**Fermi-level enhancement of interstitial donor solubility**

A metal that dissolves on interstitial sites as a donor can lower its free energy by giving its electron to the crystal. The gain depends on the Fermi level, so the solubility depends on doping. The aim is to find the ratio of the solubility in a doped crystal to that in an intrinsic crystal, with the metal source unchanged.

**Premises and conventions**

1. The crystal is uniform, in thermal equilibrium at temperature T, and exchanges neutral metal atoms with a source. The source fixes their chemical potential μ at a value that does not depend on the doping.
2. There are N_s equivalent interstitial sites per unit volume. Each is empty, holds a neutral donor D⁰, or holds a singly ionised donor D⁺. The sites are independent, and few of them are occupied.
3. D⁰ has free energy ε₀ and electronic degeneracy g₀; D⁺ has free energy ε₊ and degeneracy g₊. Vibrational contributions are contained in ε₀ and ε₊. The degeneracy ratio is g = g₀/g₊.
4. All energies are measured from the same band edge. On this scale doping moves the Fermi level E_F, but leaves ε₀, ε₊ and the band edges unchanged.
5. C counts isolated interstitials in both charge states. Pairs with dopants and precipitates are not included.

The donor level is defined as E_D = ε₀ − ε₊. The intrinsic level E_i is the value of E_F at which the electron and hole concentrations n and p both equal n_i. C_int denotes C at E_F = E_i. It is the solubility in the undoped crystal when the dissolved metal is too dilute to move the Fermi level there.

**Occupation of a site**

Take the empty site as the zero of free energy. Placing a neutral atom on the site costs ε₀ − μ. Placing an ion there costs ε₊ − μ, plus E_F for the electron transferred to the crystal's electron reservoir. The statistical weights are therefore

z₀ = g₀ exp[(μ − ε₀)/kT],

z₊ = g₊ exp[(μ − ε₊ − E_F)/kT].

The grand partition function of one site is Ξ = 1 + z₀ + z₊. Both z₀ and z₊ are proportional to exp(μ/kT), so the mean number of metal atoms on the site is

kT ∂ln Ξ/∂μ = (z₀ + z₊)/(1 + z₀ + z₊).

Low occupation means z₀ + z₊ ≪ 1. To leading order the concentration is then

C = N_s(z₀ + z₊) = C₀(1 + z₊/z₀), with C₀ = N_s z₀.

The neutral concentration C₀ contains μ, T and ε₀, but not E_F. It is the same in the doped and the intrinsic crystal. The ratio of the charge states is

z₊/z₀ = (g₊/g₀) exp[(ε₀ − ε₊ − E_F)/kT] = (1/g) exp[(E_D − E_F)/kT].

The factor is 1/g because g counts the states of the neutral donor relative to those of the ion: a larger number of neutral states favours the neutral donor.

**The solubility ratio**

Dividing C by its value at E_F = E_i cancels C₀:

S ≡ C/C_int = {1 + (1/g) exp[(E_D − E_F)/kT]} / {1 + (1/g) exp[(E_D − E_i)/kT]}.   (1)

Two abbreviations show its structure:

x = (1/g) exp[(E_D − E_i)/kT],  r = exp[(E_i − E_F)/kT].

The ionised fraction in the intrinsic crystal is f_i = x/(1 + x). Equation (1) becomes

S = (1 + x r)/(1 + x) = 1 + f_i(r − 1).   (2)

The neutral part of the intrinsic solubility is unchanged, and the ionised part is multiplied by r. When E_F lies below E_i, r > 1 and 1 < S < r. When E_F lies above E_i, r < 1 and the solubility is reduced.

Equation (1) can also be reached through its slope. Differentiating ln C at fixed μ and T gives

∂ln C/∂E_F = −f(E_F)/kT, with f(E) = 1/{1 + g exp[(E − E_D)/kT]}.

Here f is the ionised fraction at Fermi level E. Integration from E_F to E_i gives

ln S = (1/kT) ∫ f(E) dE, from E = E_F to E = E_i.   (3)

**Connection with the hole concentration**

Now assume Boltzmann statistics for the carriers. With N_V the effective density of states of the valence band and E_V its edge,

p = N_V exp[(E_V − E_F)/kT],  n_i = N_V exp[(E_V − E_i)/kT].

Their quotient is p/n_i = exp[(E_i − E_F)/kT] = r. Hence

S = 1 + f_i(p/n_i − 1).   (4)

If the donor is fully ionised in both crystals, x ≫ 1 and x r ≫ 1, and the unit terms in (1) drop out:

C/C_int = p/n_i.   (5)

In p-type material r > 1, so the first condition implies the second. In n-type material r < 1, and the second condition is the stricter one.

To find p, let the acceptors, of concentration N_A, be fully ionised, and let the charge of the dissolved metal be small compared with theirs. Boltzmann statistics also gives n = n_i²/p. Neutrality reads p − n_i²/p = N_A, whose positive root is

p = N_A/2 + √(N_A²/4 + n_i²).   (6)

**Illustration: interstitial Cu in a p⁺ substrate at 600 °C**

The substrate is a model semiconductor with N_A = 10¹⁹ cm⁻³, and interstitial Cu is represented by the single donor of the derivation. The assumed parameters are n_i = 4 × 10¹⁷ cm⁻³, E_D − E_i = 0.3 eV, g = 2 (two spin states of the neutral donor, one state of the ion) and C_int = 10¹⁵ cm⁻³. The results belong to this model.

With 0 °C equal to 273.15 K, the temperature is T = 873.15 K, so kT = 0.0752 eV. Equation (6) gives p = 1.002 × 10¹⁹ cm⁻³, and therefore

r = p/n_i = 25.04,  E_i − E_F = 0.242 eV.

For the donor, x = 26.9 and f_i = 0.9642. Equation (4) then yields

**C/C_int = 24.18, and C = 2.42 × 10¹⁶ cm⁻³.**

The fully ionised form (5) would give 25.04. The difference comes from the neutral fraction in the intrinsic crystal, 3.58 percent. In the p⁺ crystal the neutral fraction is 0.15 percent.

On the n-type side the two curves of equation (2) level off towards the neutral fraction of the intrinsic crystal, while the fully ionised limit r keeps falling. The plot shows C/C_int against E_F − E_i at 600 °C with g = 2, for the donor level of the illustration, E_D − E_i = 0.3 eV, and for a donor level at E_i. At the Fermi level of the p⁺ substrate, the curve for the illustration's donor lies close to the limit, whereas the one for the lower level stays well below it.

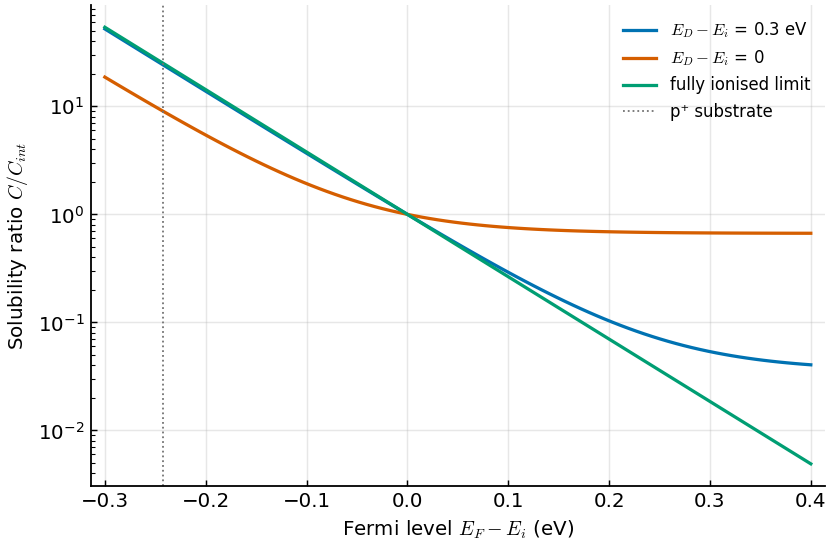

Two premises can be checked within the model.

*Charge of the metal.* The ratio C_int/n_i is 0.0025, and C/N_A is 0.0024; both are below one hundredth. To include the metal's charge in the p⁺ crystal, note that its ionised concentration is C₊ = f_i C_int p/n_i. Neutrality becomes p + C₊ = N_A + n_i²/p. With a = 1 + f_i C_int/n_i, its positive root is

p = [N_A + √(N_A² + 4a n_i²)]/(2a).

This changes the enhancement from 24.18 to 24.12.

*Boltzmann statistics for holes.* Take a parabolic valence band with an assumed N_V = 1.5 × 10²⁰ cm⁻³, and let η = (E_V − E_F)/kT. Fermi–Dirac statistics replaces the hole concentration by p = N_V F(η), where

F(η) = (2/√π) ∫ √t/[1 + exp(t − η)] dt, from t = 0 to ∞.

The electrons and the undoped crystal are kept in Boltzmann form, and the metal's charge is again omitted. Then r = (N_V/n_i) exp(η) and n = n_i/r, and neutrality is N_V F(η) − n_i/r = N_A. Its solution is η = −2.68, which gives r = 25.64. Equation (2), which does not require r = p/n_i, gives an enhancement of 24.76 in place of 24.18.